\section{Precision of wafer translation, rotation and magnification from a ring of marks}

A wafer carries $N$ two-axis alignment marks. Mark $k$ has the known design position $\mathbf r_k=(x_k,y_k)$ in a right-handed frame whose origin is the wafer centre. Its reading $(d_{x,k},d_{y,k})$ is the measured position minus the design position. The translation is $(T_x,T_y)$, the relative magnification is $M$, and the rotation $\phi$ is counted in radians, positive counterclockwise. Each of the $2N$ readings contains an additive error of zero mean and variance $s^2$, and all these errors are mutually independent. A hat denotes an estimate. Variances and covariances refer to repeated readings of the same marks with fresh errors.

\subsection*{Problem 1: The four-parameter model}

A wafer is scaled by $1+M$ and rotated by $\phi$ about the origin, then translated by $(T_x,T_y)$. Find the displacement of the point $(x,y)$ and reduce it to first order in $M$ and $\phi$.

\textbf{Solution.} The new position minus the old one is
\begin{equation}
\begin{aligned}
u_x&=T_x+a_1x-a_2y, & a_1&=(1+M)\cos\phi-1,\\
u_y&=T_y+a_1y+a_2x, & a_2&=(1+M)\sin\phi .
\end{aligned}
\end{equation}
The displacement is therefore linear in $T_x,T_y,a_1,a_2$ for any size of the rotation. Expansion gives $a_1=M-\phi^2/2+\dots$ and $a_2=\phi+M\phi+\dots$, so that $a_1=M$ and $a_2=\phi$ to first order. With the reading errors $\varepsilon$ added, the model for the data is
\begin{equation}
\begin{aligned}
d_{x,k}&=T_x+Mx_k-\phi y_k+\varepsilon_{x,k},\\
d_{y,k}&=T_y+My_k+\phi x_k+\varepsilon_{y,k}.
\end{aligned}
\label{eq:model}
\end{equation}
The same $M$ and the same $\phi$ enter both lines. The first-order form \eqref{eq:model} is the premise of all that follows.

\subsection*{Problem 2: Covariance of the least-squares estimates}

Collect the readings in a column $d$ of length $2N$ and the parameters in $\beta=(T_x,T_y,M,\phi)^{\mathsf T}$, so that $d=A\beta+\varepsilon$. Assume that the columns of $A$ are linearly independent. Find the least-squares estimate, its covariance matrix, and the matrix $G=A^{\mathsf T}A$ for arbitrary mark positions.

\textbf{Solution.} Independent columns make $G$ invertible. Define
\begin{equation}
\hat\beta=G^{-1}A^{\mathsf T}d .
\label{eq:ls}
\end{equation}
Then $A^{\mathsf T}(d-A\hat\beta)=0$, and for any trial vector $\beta'$ the cross term in the squared length vanishes:
\begin{equation}
|d-A\beta'|^2=|d-A\hat\beta|^2+|A(\hat\beta-\beta')|^2 .
\end{equation}
The last term is zero for $\beta'=\hat\beta$ and positive otherwise, so $\hat\beta$ is the unique minimiser of the sum of squared residuals. Insertion of $d=A\beta+\varepsilon$ gives $\hat\beta-\beta=G^{-1}A^{\mathsf T}\varepsilon$. This has zero mean, so the estimate is unbiased. The errors have covariance matrix $s^2$ times the identity, and hence
\begin{equation}
\operatorname{cov}(\hat\beta)=G^{-1}A^{\mathsf T}(s^2\,\mathbf 1)A\,G^{-1}=s^2G^{-1}.
\label{eq:cov}
\end{equation}
By \eqref{eq:model}, mark $k$ contributes to $A$ the two rows $(1,0,x_k,-y_k)$ and $(0,1,y_k,x_k)$. Their products sum to
\begin{equation}
G=\begin{pmatrix}
N&0&X&-Y\\
0&N&Y&X\\
X&Y&P&0\\
-Y&X&0&P
\end{pmatrix},
\label{eq:G}
\end{equation}
with $X=\sum_kx_k$, $Y=\sum_ky_k$ and $P=\sum_k(x_k^2+y_k^2)$. The entry that links $M$ and $\phi$ is $\sum_k(-x_ky_k+y_kx_k)$, which vanishes mark by mark for any layout.

\subsection*{Problem 3: Sums over the ring}

The marks lie on a centred ring of radius $R$ at the angles $\theta_k=\theta_0+2\pi k/N$, with $k=0,\dots,N-1$. Evaluate the first and second moments of their positions.

\textbf{Solution.} Write $x_k+\mathrm i y_k=R\,e^{\mathrm i\theta_k}$. The first moments form a geometric series with ratio $q=e^{2\pi\mathrm i/N}$. For $N\ge2$ one has $q\ne1$ and $q^N=1$, so
\begin{equation}
X+\mathrm iY=R\,e^{\mathrm i\theta_0}\,\frac{1-q^N}{1-q}=0 .
\label{eq:first}
\end{equation}
Each mark has $x_k^2+y_k^2=R^2$, which gives $P=NR^2$ directly. The separate second moments follow from the squares $(x_k+\mathrm iy_k)^2$, whose sum has the ratio $q^2$. For $N\ge3$ one has $q^2\ne1$, and the sum vanishes. Its real part gives $\sum_kx_k^2=\sum_ky_k^2$ and its imaginary part gives $\sum_kx_ky_k=0$. Together with $P=NR^2$,
\begin{equation}
\sum_kx_k^2=\sum_ky_k^2=\frac{NR^2}{2},\qquad \sum_kx_ky_k=0\qquad(N\ge3).
\label{eq:second}
\end{equation}

\subsection*{Problem 4: Precision of the four parameters}

Find the estimates and their covariance matrix for the ring with $N\ge2$.

\textbf{Solution.} With $X=Y=0$ and $P=NR^2$, the matrix \eqref{eq:G} becomes diagonal with the entries $N,N,NR^2,NR^2$. Equation \eqref{eq:ls} then reads
\begin{equation}
\begin{aligned}
\hat T_x&=\frac1N\sum_kd_{x,k},\qquad \hat T_y=\frac1N\sum_kd_{y,k},\\
\hat M&=\frac{1}{NR^2}\sum_k(x_kd_{x,k}+y_kd_{y,k}),\\
\hat\phi&=\frac{1}{NR^2}\sum_k(x_kd_{y,k}-y_kd_{x,k}).
\end{aligned}
\label{eq:est}
\end{equation}
The translation is the mean reading. The magnification is the mean outward radial reading divided by $R$, and the rotation is the mean counterclockwise tangential reading divided by $R$. From \eqref{eq:cov},
\begin{equation}
\operatorname{var}\hat T_x=\operatorname{var}\hat T_y=\frac{s^2}{N},\qquad
\operatorname{var}\hat M=\operatorname{var}\hat\phi=\frac{s^2}{NR^2},
\label{eq:result}
\end{equation}
and all six covariances between different parameters are zero. The starting angle $\theta_0$ has dropped out, so turning the whole ring of marks leaves the precision unchanged. For $N=1$ there are two readings for four parameters, the columns of $A$ are dependent, and the fit has no unique solution.

\subsection*{Problem 5: What the second axis contributes}

Suppose that the $x$ readings alone are fitted with $T_x$, $M$ and $\phi$, for $N\ge3$. Find the variance of the magnification and relate this fit to the two-axis result.

\textbf{Solution.} The rows of the reduced problem are $(1,x_k,-y_k)$. By \eqref{eq:first} and \eqref{eq:second} its normal matrix is diagonal with the entries $N$, $NR^2/2$ and $NR^2/2$. Hence
\begin{equation}
\hat M_x=\frac{2}{NR^2}\sum_kx_kd_{x,k},\qquad
\operatorname{var}\hat M_x=\frac{2s^2}{NR^2}.
\end{equation}
The $y$ readings alone give $\hat M_y=(2/NR^2)\sum_ky_kd_{y,k}$ with the same variance. Comparison with \eqref{eq:est} shows that
\begin{equation}
\hat M=\tfrac12(\hat M_x+\hat M_y).
\end{equation}
The two terms rest on different readings and have independent errors, so
\begin{equation}
\operatorname{var}\hat M=\frac14\left(\frac{2s^2}{NR^2}+\frac{2s^2}{NR^2}\right)=\frac{s^2}{NR^2},
\end{equation}
in agreement with \eqref{eq:result}. The second axis halves the variance. For $N=2$ the marks lie on a line through the centre, where $x_k$ and $y_k$ are proportional. The $x$ readings then cannot determine both $M$ and $\phi$, whereas the two-axis fit still determines both.

\subsection*{Problem 6: Error of the predicted displacement}

The fitted parameters are used to predict the displacement at a point $(x,y)$ at distance $r$ from the centre. Find the error variance per axis, and its mean over a wafer of radius $a$.

\textbf{Solution.} The prediction along $x$ is $\hat u_x=\hat T_x+\hat Mx-\hat\phi y$. The estimates are uncorrelated, so their variances add with squared coefficients:
\begin{equation}
\operatorname{var}\hat u_x=\frac{s^2}{N}+\frac{s^2}{NR^2}(x^2+y^2)
=\frac{s^2}{N}\left(1+\frac{r^2}{R^2}\right).
\label{eq:pred}
\end{equation}
The prediction $\hat u_y=\hat T_y+\hat My+\hat\phi x$ has the same variance. The covariance of the two is $xy(\operatorname{var}\hat M-\operatorname{var}\hat\phi)=0$. The predicted displacement therefore has the same error variance in every direction. Averaging \eqref{eq:pred} over the disc with equal weight per area gives
\begin{equation}
\overline{\operatorname{var}\hat u_x}
=\frac{2}{a^2}\int_0^a\frac{s^2}{N}\left(1+\frac{r^2}{R^2}\right)r\,\mathrm dr
=\frac{s^2}{N}\left(1+\frac{a^2}{2R^2}\right).
\label{eq:mean}
\end{equation}
These variances describe the error propagated from the mark readings. Displacements outside the four-parameter model are excluded by the premise \eqref{eq:model}.

\subsection*{Problem 7: Marks confined to an inner disc}

Let the $N\ge2$ marks take any positions with $|\mathbf r_k|\le b$, at least two of them distinct. Show that no layout gives smaller parameter variances than the equally spaced ring of radius $b$.

\textbf{Solution.} Let $\bar{\mathbf r}=(\bar x,\bar y)$ be the centroid of the marks. Replace the translation by the displacement at the centroid,
\begin{equation}
T_x'=T_x+M\bar x-\phi\bar y,\qquad T_y'=T_y+M\bar y+\phi\bar x .
\end{equation}
The model keeps its form with coordinates counted from the centroid. In these coordinates the first moments vanish, and $P$ is replaced by
\begin{equation}
S=\sum_k|\mathbf r_k-\bar{\mathbf r}|^2=\sum_k|\mathbf r_k|^2-N|\bar{\mathbf r}|^2 ,
\end{equation}
which is positive because two marks are distinct. The normal matrix is again diagonal. This yields $\operatorname{var}\hat M=\operatorname{var}\hat\phi=s^2/S$ and $\operatorname{var}\hat T_x'=s^2/N$, without correlations. Returning to $T_x=T_x'-M\bar x+\phi\bar y$ gives
\begin{equation}
\operatorname{var}\hat T_x=\frac{s^2}{N}+\frac{s^2|\bar{\mathbf r}|^2}{S},
\end{equation}
and the same for $\hat T_y$. Since $S\le\sum_k|\mathbf r_k|^2\le Nb^2$,
\begin{equation}
\operatorname{var}\hat M=\operatorname{var}\hat\phi\ge\frac{s^2}{Nb^2},\qquad
\operatorname{var}\hat T_x=\operatorname{var}\hat T_y\ge\frac{s^2}{N}.
\label{eq:bound}
\end{equation}
The first bound is reached if and only if the centroid is at the origin and every mark has $|\mathbf r_k|=b$. The equally spaced ring of radius $b$ meets both conditions, and it reaches both bounds at once.

\subsection*{Problem 8: A 300 mm silicon wafer with marks inside half its radius}

A silicon wafer of diameter 300 mm carries 32 two-axis marks, none of them farther from the centre than half the wafer radius. The reading error is an assumed $s=$ 2 nm per axis. Choose the layout by Problem 7 and find the standard errors of the four parameters and of the predicted displacement. Compare them with those of a ring at the wafer edge, taken as a geometric limit. Then express the magnification error as a temperature error.

\textbf{Solution.} The wafer radius is $a=$ 150 mm. By \eqref{eq:bound} the equally spaced ring at the largest allowed radius, $R=a/2=$ 75 mm, gives the smallest parameter variances. Equation \eqref{eq:result} yields the standard errors
\begin{equation}
\sigma_T=\frac{s}{\sqrt N},\qquad \sigma_M=\sigma_\phi=\frac{s}{R\sqrt N}.
\end{equation}
With $a=2R$, equations \eqref{eq:pred} and \eqref{eq:mean} give
\begin{equation}
\sigma_{\rm edge}=\sqrt5\,\sigma_T,\qquad \sigma_{\rm rms}=\sqrt3\,\sigma_T
\end{equation}
for the predicted displacement per axis at the wafer edge and for its root mean square over the wafer. For the ring at the edge, $R=a$, the two factors are $\sqrt2$ and $\sqrt{3/2}$. The model values are:

\begin{center}
\begin{tabular}{lcc}
\hline
Standard error & ring at $a/2$ & ring at $a$\\
\hline
$\sigma_T$ (nm) & 0.354 & 0.354\\
$\sigma_M$ (parts per billion) & 4.71 & 2.36\\
$\sigma_\phi$ (nrad) & 4.71 & 2.36\\
$\sigma_{\rm edge}$ (nm) & 0.791 & 0.500\\
$\sigma_{\rm rms}$ (nm) & 0.612 & 0.433\\
\hline
\end{tabular}
\end{center}

Confining the marks to half the radius leaves the translation error unchanged and doubles the errors of magnification and rotation. At the wafer edge, translation supplies one fifth of the predicted variance, and magnification and rotation together supply four fifths.

The ring at $a/2$ is compared with the ring at $a$ by the standard error of the predicted displacement per axis, plotted against the distance $r$ from the wafer centre for $N=$ 32 marks and $s=$ 2 nm. Both curves start from $\sigma_T$ at the centre, but the error of the inner ring grows faster and reaches 0.791 nm at the wafer edge, against 0.500 nm for the outer ring.

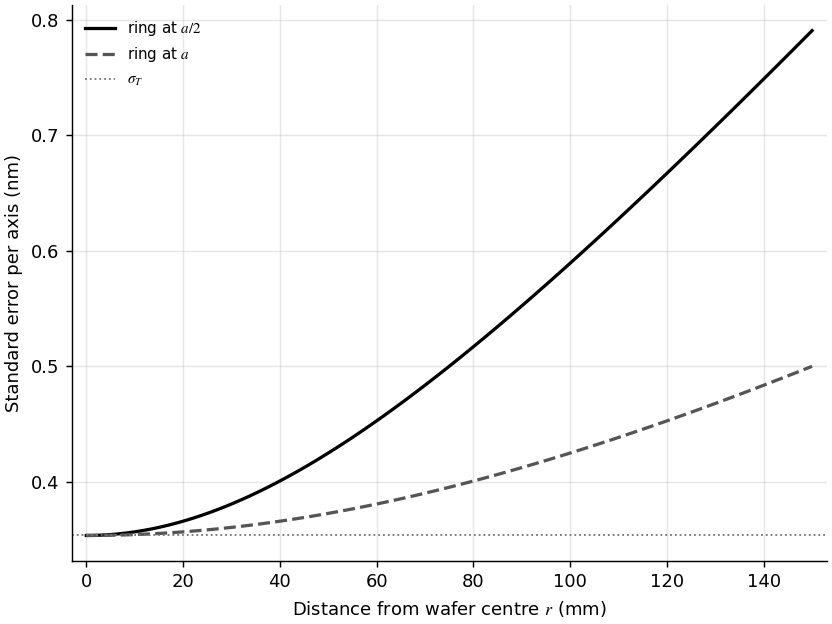

More marks can offset the shorter lever arm. Equal magnification variance requires $N'/(4N)=1$, which means $N'=$ 128 marks on the inner ring in place of 32 marks at the edge. Equal predicted variance at the wafer edge requires $5/N'=2/N$, which means $N'=$ 80 marks.

For the temperature, let the wafer expand freely under a uniform temperature change $\Delta T$ near 293 K, while the scale of the measuring frame stays fixed. With a constant linear expansion coefficient $\alpha$ the magnification is $M=\alpha\,\Delta T$, and therefore
\begin{equation}
\sigma_{\Delta T}=\frac{\sigma_M}{\alpha}=\frac{s}{\alpha R\sqrt N}.
\end{equation}
The compiled value for silicon is $\alpha=$ 2.6 ppm/K (Kaye and Laby Online, NPL). The inner ring then gives $\sigma_{\Delta T}=$ 1.81 mK for the assumed reading error, provided that the temperature change is the sole source of magnification.